# The Hall factor for power-law scattering: two routes to one formula

A Hall measurement returns the coefficient $R_H$. Turning it into a carrier density needs a pure number, the Hall factor $r$. This guide derives, for electrons with relaxation time $\tau\propto\varepsilon^{s}$ at kinetic energy $\varepsilon$,

$$
r=\frac{\Gamma\!\left(\tfrac52+2s\right)\Gamma\!\left(\tfrac52\right)}{\Gamma\!\left(\tfrac52+s\right)^2},\qquad s>-\tfrac54 .
$$

Cover the lines below each **Predict** prompt, write down your answer, then read on.

## Conventions and model

The units are SI. A carrier has charge $q$, with $q=-e$ for an electron and $e>0$. The band is isotropic and parabolic, so $\varepsilon=mv^2/2$. The carriers are nondegenerate, and in equilibrium their velocities follow the Maxwell distribution

$$
f_0(\mathbf v)\propto e^{-mv^2/2kT},\qquad \int f_0\,d^3v=n .
$$

The magnetic field is $\mathbf B=B\hat{\mathbf z}$, and $\omega=qB/m$ is the signed cyclotron frequency. Current flows along $x$, and no current flows along $y$. The Hall coefficient and Hall factor are defined by

$$
R_H=\frac{E_y}{J_xB}\bigg|_{J_y=0},\qquad r=nq\,R_H\quad\text{as }B\to0 .
$$

The relaxation time is $\tau=\tau_0x^s$ with $x=\varepsilon/kT$, so $\tau_0$ is its value at $\varepsilon=kT$.

Angle brackets $\langle g\rangle$ denote the Maxwell average over velocities. An overbar denotes the average weighted with $v^2$:

$$
\overline g=\frac{\langle v^2g\rangle}{\langle v^2\rangle},\qquad \langle v^2\rangle=\frac{3kT}{m}.
$$

### Where the exponent comes from

Take deformation-potential scattering by acoustic phonons, treated as elastic, with $\hbar\omega_q\ll kT$ and $\omega_q\propto q_{\rm ph}$, where $q_{\rm ph}$ is the phonon wavenumber. The squared coupling varies as $q_{\rm ph}^2/\omega_q$, and the phonon occupation as $kT/\hbar\omega_q$. Their product does not depend on $q_{\rm ph}$.

**Predict:** how does the scattering rate then depend on energy?

The rate follows the density of final states, which varies as $\varepsilon^{1/2}$ in this band. Hence $\tau\propto\varepsilon^{-1/2}$ and $s=-\tfrac12$. This is the acoustic-limited case.

For an unscreened ionised impurity, the Rutherford cross-section varies as $\varepsilon^{-2}$ at fixed angle. Multiplying by the speed gives a rate proportional to $\varepsilon^{-3/2}$, provided the logarithm from the small-angle cutoff is held constant. Under that premise $s=\tfrac32$.

## Route 1: solve the Boltzmann equation

### Step 1: set up the equation

In a steady, uniform state the relaxation-time Boltzmann equation is

$$
\frac qm(\mathbf E+\mathbf v\times\mathbf B)\cdot\frac{\partial f}{\partial\mathbf v}=-\frac{f-f_0}{\tau(\varepsilon)} .
$$

**Predict:** what does the magnetic force do to $f_0$?

The gradient of $f_0$ points along $\mathbf v$, and $(\mathbf v\times\mathbf B)\cdot\mathbf v=0$. The magnetic force therefore leaves $f_0$ unchanged. The electric force gives

$$
\frac qm\mathbf E\cdot\frac{\partial f_0}{\partial\mathbf v}=-\frac{q}{kT}\,\mathbf E\cdot\mathbf v\,f_0 .
$$

This source is linear in $\mathbf v$, which suggests the trial form

$$
f=f_0\left[1+\mathbf v\cdot\mathbf A(\varepsilon)\right],
$$

with $\mathbf A$ of first order in $\mathbf E$.

### Step 2: reduce it to a vector equation

When the magnetic term acts on $f_0\,\mathbf v\cdot\mathbf A(\varepsilon)$, derivatives of $f_0$ and $\mathbf A(\varepsilon)$ again point along $\mathbf v$ and drop out. The derivative of the explicit factor $\mathbf v$ remains:

$$
\frac qm f_0(\mathbf v\times\mathbf B)\cdot\mathbf A
=\frac qm f_0\,\mathbf v\cdot(\mathbf B\times\mathbf A).
$$

To first order in $\mathbf E$, comparing the coefficients of $\mathbf v$ gives

$$
\mathbf A+\frac{q\tau}{m}\mathbf B\times\mathbf A=\frac{q\tau}{kT}\mathbf E .
$$

For fields in the plane,

$$
A_x-\omega\tau A_y=\frac{q\tau}{kT}E_x,\qquad
A_y+\omega\tau A_x=\frac{q\tau}{kT}E_y .
$$

**Predict:** solve this pair before reading the next line. The determinant is $1+\omega^2\tau^2$.

$$
A_x=\frac{q\tau}{kT}\,\frac{E_x+\omega\tau E_y}{1+\omega^2\tau^2},\qquad
A_y=\frac{q\tau}{kT}\,\frac{E_y-\omega\tau E_x}{1+\omega^2\tau^2}.
$$

The trial form thus solves the linearised equation at each energy.

### Step 3: find the conductivities

The current density is $\mathbf J=q\int\mathbf v f\,d^3v$. The equilibrium part is even in velocity and carries no current. Isotropy replaces $v_iv_j$ by $v^2\delta_{ij}/3$ in the remaining average, so

$$
J_i=\frac{nq}{3}\langle v^2A_i\rangle .
$$

With $\langle v^2\rangle=3kT/m$, this becomes

$$
\sigma_{xx}=\frac{nq^2}{m}\,\overline{\left(\frac{\tau}{1+\omega^2\tau^2}\right)},\qquad
\sigma_{xy}=\frac{nq^2}{m}\,\overline{\left(\frac{\omega\tau^2}{1+\omega^2\tau^2}\right)},
$$

while $\sigma_{yy}=\sigma_{xx}$ and $\sigma_{yx}=-\sigma_{xy}$.

### Step 4: impose the Hall condition

Setting $J_y=0$ gives $E_y=(\sigma_{xy}/\sigma_{xx})E_x$. Substitution into $J_x$ gives

$$
R_H=\frac{\sigma_{xy}}{B\left(\sigma_{xx}^2+\sigma_{xy}^2\right)} .
$$

**Predict:** which powers of $\tau$ survive as $B\to0$?

The conductivity $\sigma_{xx}$ tends to $nq^2\overline\tau/m$, and $\sigma_{xy}/\omega$ tends to $nq^2\overline{\tau^2}/m$. The limits may be taken inside the averages because the integrands are bounded by $\tau$ and $\tau^2$, whose averages are finite for $s>-\tfrac54$. Since $\omega/B=q/m$,

$$
R_H\to\frac{1}{nq}\,\frac{\overline{\tau^2}}{\overline\tau^{\,2}},
\qquad r=\frac{\overline{\tau^2}}{\overline\tau^{\,2}} .
$$

### Step 5: do the energy integrals

The number of carriers per unit energy varies as $x^{1/2}e^{-x}$. The weight $v^2\propto x$ raises the exponent by one.

**Predict:** which Gamma function normalises the weighted distribution?

$$
\overline g=\frac{1}{\Gamma(5/2)}\int_0^\infty x^{3/2}e^{-x}g(x)\,dx .
$$

For the $k$th power of $\tau$,

$$
\overline{\tau^k}=\tau_0^k\,\frac{\Gamma\!\left(\frac52+ks\right)}{\Gamma\!\left(\frac52\right)} .
$$

Insert $k=2$ in the numerator and the square of the $k=1$ result in the denominator. The factors $\tau_0^2$ cancel, and one factor $\Gamma(5/2)$ remains upstairs:

$$
r=\frac{\Gamma\!\left(\tfrac52+2s\right)\Gamma\!\left(\tfrac52\right)}{\Gamma\!\left(\tfrac52+s\right)^2}.
$$

This completes the first derivation.

## Route 2: kick the gas and watch it forget

The second route solves no Boltzmann equation. It follows the mean velocity after a brief electric impulse and builds the steady current from many such impulses.

### Step 1: follow one carrier between and through collisions

Write the in-plane velocity as the complex number $w=v_x+iv_y$. The magnetic force gives $\dot v_x=\omega v_y$ and $\dot v_y=-\omega v_x$, hence $\dot w=-i\omega w$. Free flight multiplies $w$ by $e^{-i\omega t}$.

Collisions are elastic and occur as a Poisson process with rate $\nu(\varepsilon)$. Scattering is symmetric about the incoming direction, so one collision changes the mean velocity from $\mathbf v$ to $\lambda\mathbf v$. Here $\lambda(\varepsilon)$ is the mean cosine of the scattering angle, with $\lambda<1$.

**Predict:** after time $t$, what mean velocity remains from an initial value $w_0$?

The probability of $k$ collisions is $e^{-\nu t}(\nu t)^k/k!$. Each collision contributes a factor $\lambda$, and this scalar commutes with the magnetic rotation. Energy is conserved throughout, so $\nu$ and $\lambda$ stay fixed. Therefore

$$
\mathbb E[w(t)\mid\mathbf v_0]
=w_0e^{-i\omega t}\sum_{k=0}^{\infty}e^{-\nu t}\frac{(\lambda\nu t)^k}{k!}
=w_0e^{-i\omega t-t/\tau},
$$

with

$$
\frac1\tau=\nu(1-\lambda).
$$

The relaxation time has emerged from the collision process. For acoustic scattering in the stated model, $\lambda=0$ and $\tau=1/\nu$.

### Step 2: give the whole gas a small kick

Apply an in-plane electric field for a short time $\delta t$. Every carrier gains the same velocity $\delta\mathbf u=q\mathbf E\,\delta t/m$, so the distribution becomes $f_0(\mathbf v-\delta\mathbf u)$.

**Predict:** expand the shifted Gaussian to first order in the kick.

$$
f_0(\mathbf v-\delta\mathbf u)
=f_0(\mathbf v)\left[1+\frac{m}{kT}\mathbf v\cdot\delta\mathbf u\right].
$$

The unshifted part carries no mean velocity and is stationary, because it depends on energy alone. The second part carries the response. Let $\delta u=\delta u_x+i\delta u_y$. Step 1 and isotropy give

$$
\langle w(t)\rangle
=\frac{m}{3kT}\left\langle v^2e^{-t/\tau}\right\rangle e^{-i\omega t}\,\delta u
=\Phi(t)e^{-i\omega t}\,\delta u,
\qquad \Phi(t)=\overline{e^{-t/\tau}} .
$$

At $t=0$ the memory function is $\Phi=1$, as it must be: immediately after the kick, the mean velocity equals the kick.

### Step 3: add the kicks

A steady field is a sequence of small kicks. To first order in the field, their responses add. With $E=E_x+iE_y$ and $J=J_x+iJ_y$,

$$
J=\frac{nq^2}{m}E\int_0^\infty\Phi(t)e^{-i\omega t}\,dt .
$$

Define the time moments

$$
M_0=\int_0^\infty\Phi\,dt,\qquad M_1=\int_0^\infty t\,\Phi\,dt .
$$

When $M_1$ is finite, the integral has the expansion $M_0-i\omega M_1$ to first order in $\omega$.

**Predict:** if $J$ is real, what is the imaginary part of $E$ to this order?

A real $J$ means $J_y=0$. Inverting the relation gives

$$
E=\frac{mJ_x}{nq^2M_0}\left(1+i\omega\frac{M_1}{M_0}\right).
$$

The imaginary part is $E_y$. Dividing by $J_xB$ and using $\omega=qB/m$ gives

$$
R_H=\frac{1}{nq}\,\frac{M_1}{M_0^2},\qquad r=\frac{M_1}{M_0^2} .
$$

The Hall factor thus compares the first time moment of the velocity memory with the square of its area.

### Step 4: evaluate the memory by speed

Let $u=v/\sqrt{2kT/m}$, so $x=u^2$ and $\tau=\tau_0u^{2s}$. The Maxwell speed distribution contributes $u^2e^{-u^2}$, and the weight $v^2$ contributes another $u^2$:

$$
\Phi(t)=\frac{8}{3\sqrt\pi}\int_0^\infty u^4e^{-u^2}
\exp\!\left(-\frac{t}{\tau_0u^{2s}}\right)du .
$$

**Predict:** integrate over time first. What does the factor $t$ in $M_1$ produce?

At fixed speed, the integrals of $e^{-t/\tau}$ and $te^{-t/\tau}$ are $\tau$ and $\tau^2$. All integrands are nonnegative, so Tonelli's theorem permits the exchange of integrals. Hence

$$
M_0=\frac{8\tau_0}{3\sqrt\pi}\int_0^\infty u^{4+2s}e^{-u^2}du
=\frac{4\tau_0}{3\sqrt\pi}\,\Gamma\!\left(\tfrac52+s\right),
$$

$$
M_1=\frac{8\tau_0^2}{3\sqrt\pi}\int_0^\infty u^{4+4s}e^{-u^2}du
=\frac{4\tau_0^2}{3\sqrt\pi}\,\Gamma\!\left(\tfrac52+2s\right).
$$

The ratio is

$$
r=\frac{M_1}{M_0^2}
=\frac{3\sqrt\pi}{4}\,
\frac{\Gamma\!\left(\tfrac52+2s\right)}{\Gamma\!\left(\tfrac52+s\right)^2}.
$$

Since $\Gamma(5/2)=3\sqrt\pi/4$, this is the formula of Route 1. The second derivation is complete.

## Put in the exponents

**Predict:** can $r$ fall below one in this weak-field result?

The variance of $\tau$ under the weighted average is nonnegative, so

$$
r-1=\frac{\overline{\tau^2}-\overline\tau^{\,2}}{\overline\tau^{\,2}}\ge0 .
$$

Equality holds for $s=0$, where $\tau$ has no spread. For acoustic scattering,

$$
r=\frac{\Gamma(3/2)\Gamma(5/2)}{\Gamma(2)^2}
=\frac{\sqrt\pi}{2}\cdot\frac{3\sqrt\pi}{4}
=\frac{3\pi}{8}.
$$

For the ionised-impurity model, $r=\Gamma(11/2)\Gamma(5/2)/\Gamma(4)^2=315\pi/512$.

Step 5 of Route 1 gives the weak-field Hall factor as a function of $s$ alone, plotted here with the acoustic and ionised-impurity exponents marked. The curve touches $r=1$ at $s=0$ and rises on both sides, so a relaxation time that varies with energy in either direction makes $r$ exceed one.

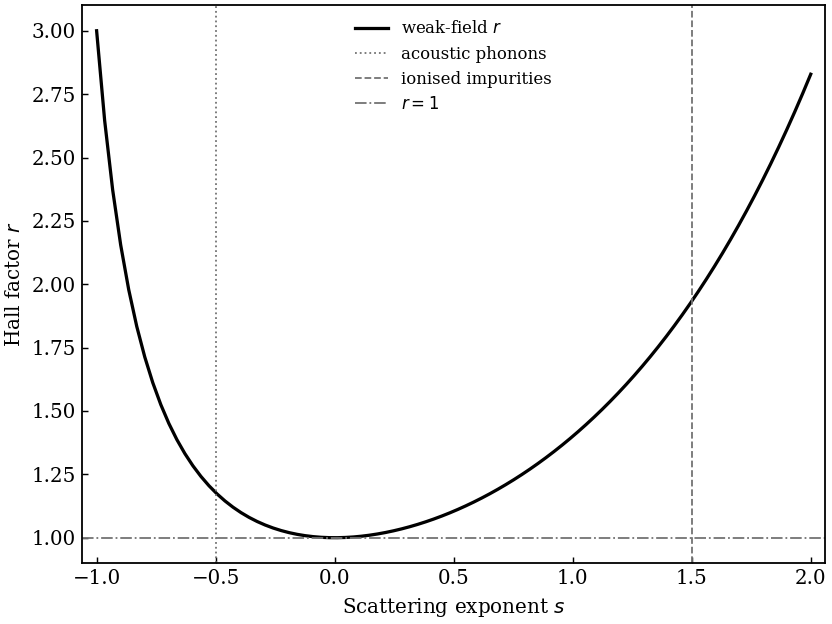

| Scattering model | $s$ | $r$ |
|---|---:|---:|
| Acoustic phonons | $-1/2$ | 1.178 |
| Constant relaxation time | $0$ | 1.000 |
| Unscreened ionised impurities, constant logarithm | $3/2$ | 1.933 |

## What each route assumes

Both routes use these premises:

- **Band and statistics.** The band is isotropic and parabolic, and the carriers obey Maxwell statistics.
- **Weak electric field.** The response is kept to first order in $\mathbf E$.
- **Weak magnetic field.** The Hall coefficient is taken in the limit $B\to0$, with classical cyclotron motion.
- **Power law.** One relation $\tau=\tau_0x^s$ holds over the energies in the integrals, with $s>-\tfrac54$.

The last bound comes from the low-energy end of $\overline{\tau^2}$. There the integrand varies as $x^{3/2+2s}$, which is integrable when its exponent exceeds $-1$.

**Route 1 assumes a relaxation law for the distribution.** The deviation $f-f_0$ decays at the rate $1/\tau(\varepsilon)$. The derivation needs no account of a single collision. Maxwell statistics enter through the derivative of $f_0$ and through the energy weights.

**Route 2 assumes a collision process.** Collisions are independent Poisson events, conserve energy, and scatter symmetrically about the incoming direction. The decay time then follows as $\tau=1/[\nu(1-\lambda)]$. Maxwell statistics enter through the shift of a Gaussian and through the speed average.

**Predict:** which premise of Route 2 fails if a collision changes the energy?

Energy conservation fails, so $\nu(\varepsilon)$ and $\lambda(\varepsilon)$ need not stay fixed along a carrier's history. If they vary, the derivation of the single exponential in Step 1 does not apply.

## Apply it to a model drift layer

Consider a model n-type drift layer at 300 K with acoustic-limited electrons in one isotropic parabolic band. Made-up readings give $|R_H|=$ 600 cm³/C and a zero-field conductivity of 1.2 S/cm. The results below belong to this model.

**Predict:** does the Hall factor raise or lower the density inferred with $r=1$?

From $n=r/(e|R_H|)$, it raises the density from 1.04 × 10¹⁶ cm⁻³ to 1.23 × 10¹⁶ cm⁻³. The Hall mobility $|R_H|\sigma$ is 720 cm²/(V s). The drift mobility is smaller by the factor $r$, namely 611 cm²/(V s).

To check two premises, take an assumed effective mass of 0.4 electron masses. The effective density of states for one spin-degenerate valley is

$$
N_c=2\left(\frac{2\pi mkT}{h^2}\right)^{3/2}.
$$

The ratio $n/N_c$ is 0.0019, which is below one hundredth and consistent with Maxwell statistics.

For the magnetic field, $\overline\tau=m\mu/e$, where $\mu$ is the drift mobility, and the acoustic average gives $\tau_0=\overline\tau\,\Gamma(5/2)/\Gamma(2)$. Define $b=|\omega|\tau_0$. Route 1 before its weak-field limit gives

$$
r(b)=\frac{S_2}{S_1^2+b^2S_2^2},
$$

$$
S_1=\frac{1}{\Gamma(5/2)}\int_0^\infty\frac{x^2e^{-x}}{x+b^2}\,dx,\qquad
S_2=\frac{1}{\Gamma(5/2)}\int_0^\infty\frac{x^{3/2}e^{-x}}{x+b^2}\,dx .
$$

At 0.5 T, $b$ is 0.0406. The resulting $r(b)$ lies below $3\pi/8$ by 0.11 percent.

**Predict:** where does $r(b)$ go as $b\to\infty$?

In that limit $b^2S_2\to1$, while $b^2S_1$ tends to the finite value $\Gamma(3)/\Gamma(5/2)$. The term $S_1^2$ becomes small compared with $b^2S_2^2$, and therefore $r(b)\to1$ within the classical model. The spread of relaxation times affects the weak-field Hall coefficient, but it drops out of this strong-field limit.